\section{Response of the frozen-in charge temperature to the cooling schedule}

\subsection{Question and premises}

A thermal oxide on silicon is held at $1100\,^\circ$C and then cooled at $100$ K/s. Near the Si--SiO$_2$ interface it contains defects whose charged fraction depends on temperature. In which direction, and by how much, do the freeze temperature and the retained charge change when one of the following is altered and everything else is kept?
\begin{itemize}
\item[(a)] The cooling rate is raised to $1000$ K/s or lowered to $10$ K/s.
\item[(b)] The attempt rate of the defect is raised tenfold, from an assumed $10$ ps$^{-1}$ to an assumed $100$ ps$^{-1}$.
\item[(c)] The relaxation barrier is raised from an assumed $2.5$ eV to an assumed $2.6$ eV.
\item[(d)] Cooling starts at $800\,^\circ$C or at $700\,^\circ$C.
\end{itemize}

Let $N$ be the areal density of defects with charge $+e$, and $N_{\rm eq}(T)$ its equilibrium value. The model has first-order relaxation with a single barrier $E$,
\begin{equation}
\frac{dN}{dt}=-r(T)\,[N-N_{\rm eq}(T)],\qquad r(T)=\nu\,e^{-E/kT},
\label{eq:rate}
\end{equation}
where $k$ is the Boltzmann constant. The ramp is linear, $T=T_0-Rt$, with $R>0$ denoting the magnitude of the cooling rate, and the model continues it to $T=0$. At the start the defects are in equilibrium, $N(T_0)=N_{\rm eq}(T_0)$. Celsius temperatures are converted to kelvin by adding $273.15$.

The model parameters are an assumed barrier $E=2.5$ eV and an assumed attempt rate $\nu=10$ ps$^{-1}$. The equilibrium density is taken as $N_{\rm eq}=N_s e^{-G/kT}$ with an assumed energy $G=0.3$ eV. The constant $N_s$ cancels in every charge ratio below. All numerical results belong to this model oxide.

\subsection{Freeze temperature}

The number of relaxation times still ahead of a defect at temperature $T$ is
\begin{equation}
u(T)=\frac1R\int_0^T r(T')\,dT' .
\label{eq:u}
\end{equation}
The freeze temperature is defined by $u(T_f)=1$. With $x=E/kT$ and $y=E/kT'$ the integral becomes
\begin{equation}
u=\Lambda\int_x^\infty\frac{e^{-y}}{y^2}\,dy,\qquad \Lambda=\frac{\nu E}{kR}.
\label{eq:ux}
\end{equation}
Integration by parts gives
\begin{equation}
\int_x^\infty\frac{e^{-y}}{y^2}\,dy=\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-y}}{y^3}\,dy .
\end{equation}
The last integral lies between zero and $e^{-x}/x^3$, because $y^{-3}\le x^{-3}$ over its range. The first term therefore exceeds the full integral by less than a fraction $2/x$ of that term. For $E\gg kT_f$ the first term is kept, and $u(T_f)=1$ becomes
\begin{equation}
\frac{\nu kT_f^2}{ER}\,e^{-E/kT_f}=1 .
\label{eq:freeze}
\end{equation}
In terms of $x_f=E/kT_f$ this reads $x_f^2e^{x_f}=\Lambda$. Taking the positive square root and dividing by two gives $(x_f/2)e^{x_f/2}=\sqrt\Lambda/2$, hence
\begin{equation}
x_f=2W\!\left(\frac{\sqrt{\Lambda}}{2}\right),\qquad T_f=\frac{E}{kx_f},
\label{eq:lambert}
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $We^W=z$.

For the reference schedule $x_f=28.9$ and $T_f=1005$ K. The bound $2/x_f$ is $0.069$. Solving $u(T_f)=1$ with the full integral gives $1007$ K. The ramp starts at $1373$ K, so it passes through the freeze temperature.

\subsection{Charge retained at the end of the ramp}

Since $dT=-R\,dt$ and $du=(r/R)\,dT$, Eq.~(\ref{eq:rate}) becomes $dN/du=N-N_{\rm eq}$. Multiplication by $e^{-u}$ gives $d(Ne^{-u})/du=-N_{\rm eq}e^{-u}$. Integration from $u=0$ to $u_0=u(T_0)$ yields the final density
\begin{equation}
N_f=N_{\rm eq}(T_0)e^{-u_0}+\int_0^{u_0}N_{\rm eq}\,e^{-u}\,du .
\label{eq:memory}
\end{equation}
A further integration by parts, with $N_{\rm eq}(0)=0$ for $G>0$, gives
\begin{equation}
N_f=\int_0^{T_0}\frac{dN_{\rm eq}}{dT}\,e^{-u(T)}\,dT .
\label{eq:charge}
\end{equation}
The weight $e^{-u(T)}$ tends to one far below $T_f$, equals $1/e$ at $T_f$, and falls towards zero as $u$ grows above $T_f$. The oxide thus retains the equilibrium charge built up to the neighbourhood of $T_f$.

The leading form $u=\Lambda e^{-x}/x^2$ has the slope $d\ln u/dx=-(1+2/x)$. Taking this slope at $x_f$ as constant gives
\begin{equation}
N_{\rm eq}(T)=N_{\rm eq}(T_f)\,u^s,\qquad s=\frac{G}{E}\,\frac{x_f}{x_f+2}.
\end{equation}
With this form and $u_0\to\infty$, Eq.~(\ref{eq:memory}) becomes
\begin{equation}
N_f=N_{\rm eq}(T_f)\int_0^\infty u^se^{-u}\,du=N_{\rm eq}(T_f)\,\Gamma(1+s).
\label{eq:gamma}
\end{equation}
For the reference schedule $\Gamma(1+s)=0.947$, while numerical integration of Eq.~(\ref{eq:charge}) gives $N_f/N_{\rm eq}(T_f)=0.953$.

\subsection{Prediction by reasoning}

\textbf{(a) Cooling rate.} A faster ramp spends less time in each temperature interval. One remaining relaxation time then requires a higher relaxation rate, so $T_f$ rises. The charge follows in the same direction: $u$ is proportional to $1/R$, so a larger $R$ raises the weight $e^{-u}$ at every temperature in Eq.~(\ref{eq:charge}), and $dN_{\rm eq}/dT$ is positive for $G>0$.

The size follows from the exponential. To offset a tenfold change of $R$, the product $T_f^2e^{-E/kT_f}$ must change tenfold. The factor $T_f^2$ supplies part of this change, so $x_f$ shifts by less than $\ln 10$. Compared with $x_f=28.9$, a shift of $\ln 10$ is $8.0$ percent. A tenfold change in rate therefore moves the freeze temperature by a small fraction of itself.

\textbf{(b) Attempt rate.} The quantities $\nu$ and $R$ enter $u$ through the ratio $\nu/R$. A tenfold attempt rate has the same effect as a tenfold slower ramp: both $T_f$ and the charge fall.

\textbf{(c) Barrier.} A higher barrier slows relaxation at every temperature, so $u$ falls and both $T_f$ and the charge rise. If $x_f$ stayed constant, $T_f$ would grow in proportion to $E$. The factor $E$ in $\Lambda$ raises $x_f$ slightly and makes the growth a little weaker than proportional.

\textbf{(d) Starting temperature.} Equation~(\ref{eq:freeze}) does not contain $T_0$, so its solution $T_f$ stays put. Lowering the start from $T_0$ to $T_0'$ removes from Eq.~(\ref{eq:charge}) the slice between the two temperatures. Since $e^{-u}$ decreases with temperature, the loss obeys
\begin{equation}
0<N_f(T_0)-N_f(T_0')<e^{-u(T_0')}\,[N_{\rm eq}(T_0)-N_{\rm eq}(T_0')].
\label{eq:slice}
\end{equation}
The charge decreases, but the loss is exponentially suppressed while $u(T_0')\gg1$. Once $T_0'$ lies below $T_f$, this protection is gone, and the new starting temperature limits the charge.

The retained charge stays close to the equilibrium charge at the start when the ramp begins well below $T_f$, and it levels off when the ramp begins well above $T_f$. Both charges are plotted against the starting temperature $T_0'$, in units of $N_{\rm eq}(T_f)$, for $R=100$ K/s, $\nu=10$ ps$^{-1}$, $E=2.5$ eV and $G=0.3$ eV. The retained charge is calculated from Eq.~(\ref{eq:memory}) with the approximation $N_{\rm eq}=N_{\rm eq}(T_f)\,u^s$ under the integral.

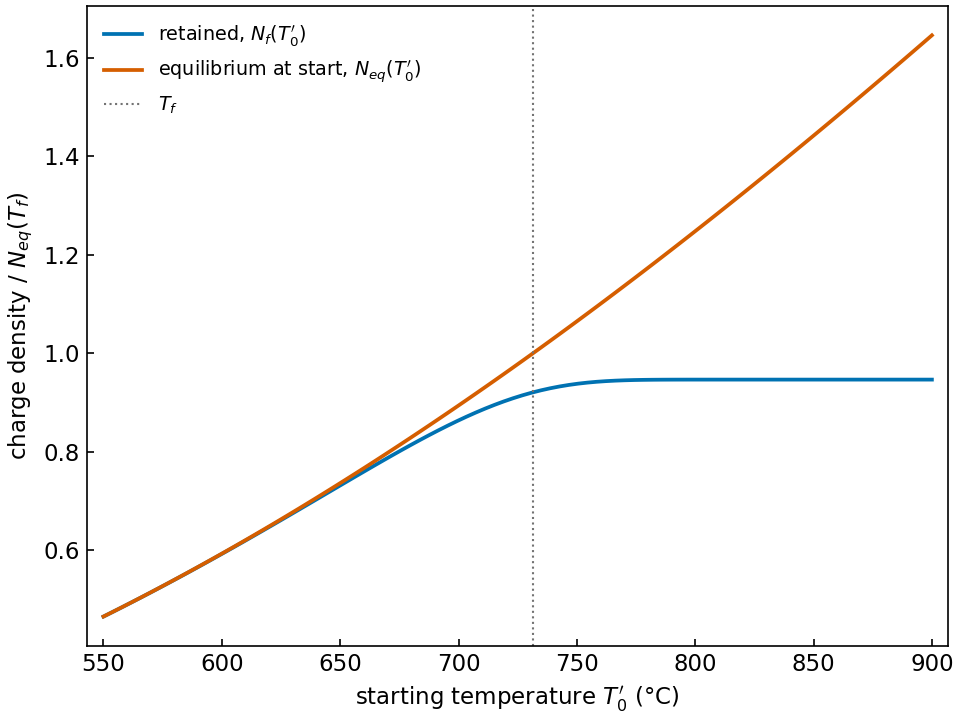

\subsection{Prediction by calculation}

The logarithm of $x_f^2e^{x_f}=\Lambda$ is $x_f+2\ln x_f=\ln\Lambda$. Its differential is
\begin{equation}
dx_f=\frac{x_f}{x_f+2}\,d\ln\Lambda .
\label{eq:dx}
\end{equation}
With $d\ln\Lambda=d\ln\nu+d\ln E-d\ln R$ and $T_f=E/(kx_f)$ it follows that
\begin{equation}
d\ln T_f=\frac{d\ln R-d\ln\nu}{x_f+2}+\frac{x_f+1}{x_f+2}\,d\ln E .
\label{eq:response}
\end{equation}

For the finite steps in (a) and (b), the coefficient in Eq.~(\ref{eq:dx}) is held at its reference value. This gives
\begin{equation}
\frac1{T_f'}=\frac1{T_f}-\frac{k}{E}\,\frac{x_f}{x_f+2}\,\ln\frac{R'\nu}{R\,\nu'} ,
\label{eq:finite}
\end{equation}
where primes mark changed values. For (c), the last term of Eq.~(\ref{eq:response}) gives
\begin{equation}
T_f'=T_f\left[1+\frac{x_f+1}{x_f+2}\,\frac{E'-E}{E}\right].
\end{equation}
The charge ratio is estimated from Eq.~(\ref{eq:gamma}) with the change of $\Gamma(1+s)$ omitted:
\begin{equation}
\frac{N_f'}{N_f}\simeq\exp\!\left[\frac Gk\left(\frac1{T_f}-\frac1{T_f'}\right)\right].
\label{eq:ratio}
\end{equation}

The table sets these predictions beside the solution of Eq.~(\ref{eq:freeze}) at the changed parameters and the numerical integral of Eq.~(\ref{eq:charge}). Temperatures are in kelvin.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $T_f'$, predicted & $T_f'$, solved & $N_f'/N_f$, predicted & $N_f'/N_f$, integrated\\
\hline
$R'=1000$ K/s & $1086$ & $1085$ & $1.29$ & $1.29$\\
$R'=10$ K/s & $934.9$ & $934.8$ & $0.772$ & $0.771$\\
$\nu'=100$ ps$^{-1}$ & $934.9$ & $934.8$ & $0.772$ & $0.771$\\
$E'=2.6$ eV & $1044$ & $1043$ & $1.14$ & $1.14$\\
\hline
\end{tabular}
\end{center}

The tenfold faster ramp raises $T_f$ by $80.7$ K, and the tenfold slower ramp lowers it by $69.9$ K. The two steps differ because the rate shifts $1/T_f$ by nearly equal amounts, and an equal shift of $1/T_f$ changes $T_f$ more on the hot side. The barrier increase raises $T_f$ by $38.9$ K.

For (d), a start at $800\,^\circ$C leaves $u(T_0')=6.73$ relaxation times ahead. The integral in Eq.~(\ref{eq:charge}) then falls by less than one part in a thousand. The initial density is still largely forgotten, although the starting temperature has dropped by $300$ K.

A start at $700\,^\circ$C leaves $u(T_0')=0.346$, which is less than one: the ramp begins below the calculated $T_f$. Equation~(\ref{eq:memory}) gives the lower bound $N_{\rm eq}(T_0')e^{-u(T_0')}$ for the final density, and Eq.~(\ref{eq:charge}) gives the upper bound $N_{\rm eq}(T_0')$. Divided by the reference charge, these bounds are $0.663$ and $0.938$. Numerical integration gives a ratio of $0.908$, so this lower starting temperature reduces the retained charge by $9.2$ percent.